APPENDIX: HILBERT TRANSFORM AND EDGE SINGULARITIES OF Re G

1. General statement

Let ρ(x) ≥ 0 be a local density of states per orbital, normalised to 1 and confined to a finite energy range. The retarded local Green function is

G(E) = ∫ ρ(x) dx / (E − x + i0⁺),

so that Im G = −πρ(E) and

Re G(E) = P ∫ ρ(x) dx / (E − x),

where P denotes the principal value. Three consequences follow.

(a) Step. Let ρ = 0 below E₀ and ρ = ρ₀ + r(x) just above it, with r Hölder continuous and r(E₀) = 0. Integrating the constant part over E₀ < x < E₀ + L gives ρ₀ ln|E − E₀| − ρ₀ ln|E − E₀ − L|. By the Plemelj–Privalov theorem r adds a continuous term near E₀. Hence

Re G = ρ₀ ln(|E − E₀|/w) + continuous term,

where w is any fixed energy; changing w shifts the continuous term by a constant.

(b) Square root. Let ρ = A√(x − E₀) + r(x) just above E₀, with r′ Hölder continuous and r = r′ = 0 at E₀. For E = E₀ − k², the first term integrated over a length L gives

A[−2√L + πk − 2k arctan(k/√L)].

For E = E₀ + k² inside the band, with k² < L, it gives

A[−2√L + k ln((√L + k)/(√L − k))].

Apart from πk, both expressions are the same power series in E − E₀. The remainder r adds a continuously differentiable term. Re G is therefore finite at E₀, and the cusp πA√(E₀ − E) appears on the outer side only.

(c) Gap. Where ρ vanishes on an open interval, G is real and dG/dE = −∫ ρ(x) dx/(E − x)² < 0.

Reflecting the energy axis reverses the sign of Re G, which gives the corresponding forms at a band top.

2. One orbital and a square-root edge

Take a semi-infinite chain with zero site energies and nearest-neighbour hopping t. Removing the end site leaves the same chain, so the end-site function obeys one scalar equation:

G = 1/(z − t²G).

With D = 2t, the solution that behaves as 1/z at large |z| is

G(z) = (2/D²)[z − √(z² − D²)],

where the root behaves as z at large |z|. Approaching the real axis from above gives

|E| < D: ρ = 2√(D² − E²)/(πD²), Re G = 2E/D²;
|E| > D: ρ = 0, G = (2/D²)[E − sgn(E)√(E² − D²)].

This is a semi-elliptic band of half-width D. For D = 2 eV the hopping is t = 1.00 eV. At E = 1 eV, ρ = 0.276 eV⁻¹ and Re G = 0.500 eV⁻¹.

Near the bottom, ρ ≈ A√(E + D) with A = 2√(2D)/(πD²). At a distance δ below the band, the closed form expands as

G(−D − δ) = −2/D + πA√δ − 2δ/D² + O(δ^(3/2)).

The second term is the cusp of (b), with the same coefficient. Inside the band Re G is a straight line.

3. One orbital and a step

Now take one orbital per cell of an infinite ring, with assumed dispersion ε(k) = D(2|k|/π − 1) for −π < k ≤ π and the same D. Its density is the constant ρ₀ = 1/(2D) for |E| < D, and

Re G = ρ₀ ln|(E + D)/(E − D)|.

At the bottom this is ρ₀ ln(|E + D|/2D) plus a term that vanishes there, as (a) requires. It tends to −∞ from both sides.

The table compares the closed forms at E = −D − δ with the leading forms −2/D + πA√δ and ρ₀ ln(δ/2D). Values of Re G are in eV⁻¹.

δ (eV) | square root: closed | leading | step: closed | leading
0.1 | −0.730 | −0.684 | −0.928 | −0.922
0.01 | −0.905 | −0.900 | −1.50 | −1.50

As δ → 0 the square-root columns tend to −2/D = −1.00 eV⁻¹, while the step columns diverge. In both models the difference between closed and leading form is of order δ.

Does Re G stay finite as the energy approaches the band bottom from below? The closed forms at E = −D − δ are plotted against δ on a logarithmic axis, for D = 2 eV. The square-root curve levels off at −2/D, while the step curve keeps falling as δ decreases and becomes a straight line, the mark of the logarithm.

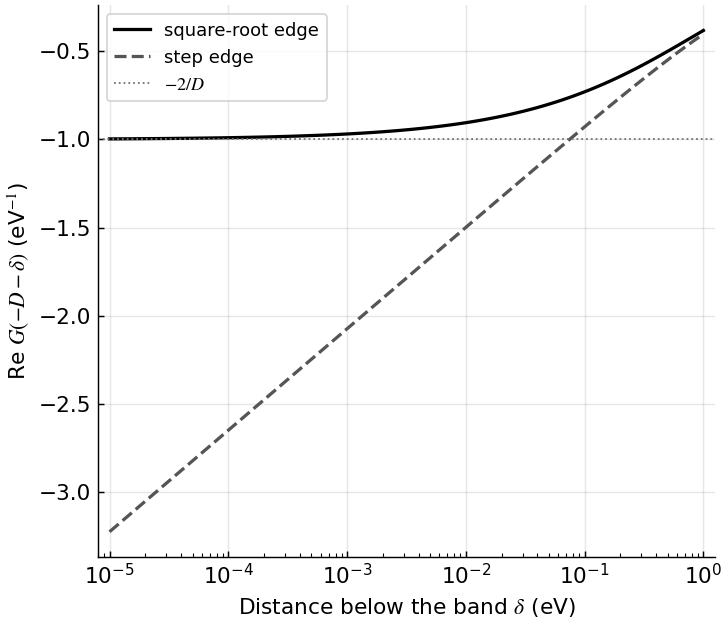

4. Two orbitals and an inner gap

Couple two copies of the chain of section 2 site by site with a matrix element v > D. The even and odd combinations decouple into chains centred at +v and −v, each with weight 1/2 on a given end orbital. For |E| < v − D,

G(E) = (1/D²)[2E − √((v + E)² − D²) + √((v − E)² − D²)],

dG/dE = (1/D²)[2 − (v + E)/√((v + E)² − D²) − (v − E)/√((v − E)² − D²)].

Each quotient exceeds 1, so the slope is negative throughout the gap, in agreement with (c).

For an assumed v = 3 eV the gap runs from −1.00 to 1.00 eV. Across it G falls from 0.366 to −0.366 eV⁻¹, passing through zero at the centre with slope −0.171 eV⁻². At both gap edges the slope tends to −∞, because each edge carries the square-root cusp of (b).